## Appendix: Response of the oxidation induction law on H-terminated Si(100)

**Model.** Independent surface sites in dry oxygen lose their hydrogen protection with rate constant $k_1$ and are then oxidised with rate constant $k_2>k_1$. Both steps are first order and irreversible, and every site is protected at $t=0$. The protected, bare and oxidised fractions $h$, $b$ and $\theta$ obey

$$\dot h=-k_1h,\qquad \dot b=k_1h-k_2b,\qquad \dot\theta=k_2b .$$

Hence $h=e^{-k_1t}$ and $b=k_1(e^{-k_1t}-e^{-k_2t})/(k_2-k_1)$. With $\theta=1-h-b$,

$$\theta(t)=1-\frac{k_2e^{-k_1t}-k_1e^{-k_2t}}{k_2-k_1}
=\frac{k_1k_2t^2}{2}\left[1-\frac{(k_1+k_2)t}{3}+\dots\right].$$

The rate $\dot\theta$ peaks where $\ddot\theta=0$, that is, where $k_1e^{-k_1t}=k_2e^{-k_2t}$:

$$t_m=\frac{\ln(k_2/k_1)}{k_2-k_1}=\int_0^1\frac{du}{(1-u)k_1+uk_2}.$$

The mean time to oxidation of a site is the sum of two mean waits,

$$\tau=\int_0^\infty(1-\theta)\,dt=\frac1{k_1}+\frac1{k_2}.$$

**Question.** At 300 K the assumed rate constants are $k_1=$ 10⁻⁵ s⁻¹ and $k_2=$ 10⁻³ s⁻¹. How do $\theta$ at 60 s, $t_m$ and $\tau$ respond to each of these changes?

- **A.** The oxygen pressure is doubled. The model takes $k_2$ proportional to pressure and $k_1$ independent of it.
- **B.** Hydrogen loss becomes twice as fast, at unchanged $k_2$.
- **C.** The temperature rises to 310 K. Both steps follow Arrhenius laws with constant prefactors and assumed activation energies $E_1=$ 1.0 eV and $E_2=$ 0.5 eV.

**Reasoning.** Let the change multiply $k_1$ by $f_1$ and $k_2$ by $f_2$. No factor here is below 1, and at least one exceeds 1.

- *Early fraction.* It rises, because its leading term contains the product of the rate constants. The factor is about $f_1f_2$ while $(k_1+k_2)t\ll1$ before and after the change.
- *Peak time.* It falls, because raising either rate constant lowers the integrand for $t_m$. For $k_1\ll k_2$, $t_m\approx\ln(k_2/k_1)/k_2$, so the factor is about
$$\frac1{f_2}\left[1+\frac{\ln(f_2/f_1)}{\ln(k_2/k_1)}\right].$$
- *Mean time.* It falls, because neither wait lengthens and at least one shortens. The wait for hydrogen loss dominates, so the factor is about $1/f_1$.

For C, $f_i=\exp[(E_i/k_B)(1/T-1/T')]$, with $T$ and $T'$ the initial and final temperatures. This gives $f_1=$ 3.48 and $f_2=$ 1.87.

**Calculation.** Before any change, the full formulas give $\theta=$ 1.76 × 10⁻⁵, $t_m=$ 4650 s and $\tau=$ 1.01 × 10⁵ s. The table lists the factors by which these values are multiplied, each as estimate / full formula.

| Change | $\theta$ at 60 s | $t_m$ | $\tau$ |
|---|---|---|---|
| A | 2 / 1.96 | 0.575 / 0.572 | 1 / 0.995 |
| B | 2 / 2.00 | 0.849 / 0.858 | 0.500 / 0.505 |
| C | 6.50 / 6.39 | 0.463 / 0.467 | 0.287 / 0.290 |

The largest relative deviation of an estimate from the full formula is 2.0 %. Changes A and B both nearly double the early oxide, but A shortens the mean time by 0.495 % and B by 49.5 %. Pressure thus mainly shortens the induction period, while the slow hydrogen loss sets the mean time to oxidation.

The curves for A and B start together near 2, but A falls towards 1 well before B does. Each curve shows the factor by which a change multiplies $\theta(t)$ in the full formula, for initial rate constants $k_1=$ 10⁻⁵ s⁻¹ and $k_2=$ 10⁻³ s⁻¹ and, in C, a rise from 300 K to 310 K. The vertical lines mark the initial mean waits $1/k_2$ and $1/k_1$.

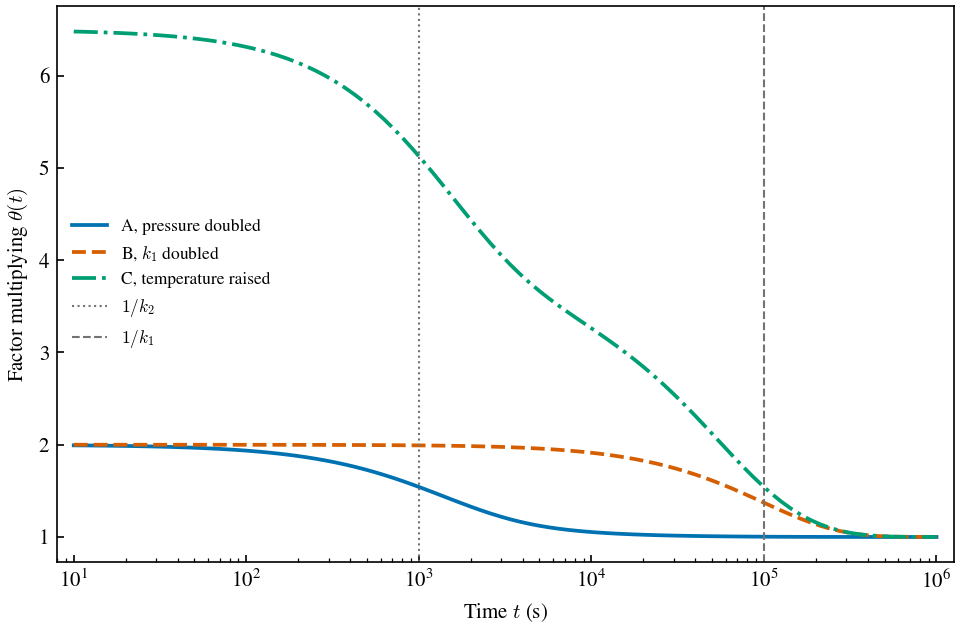

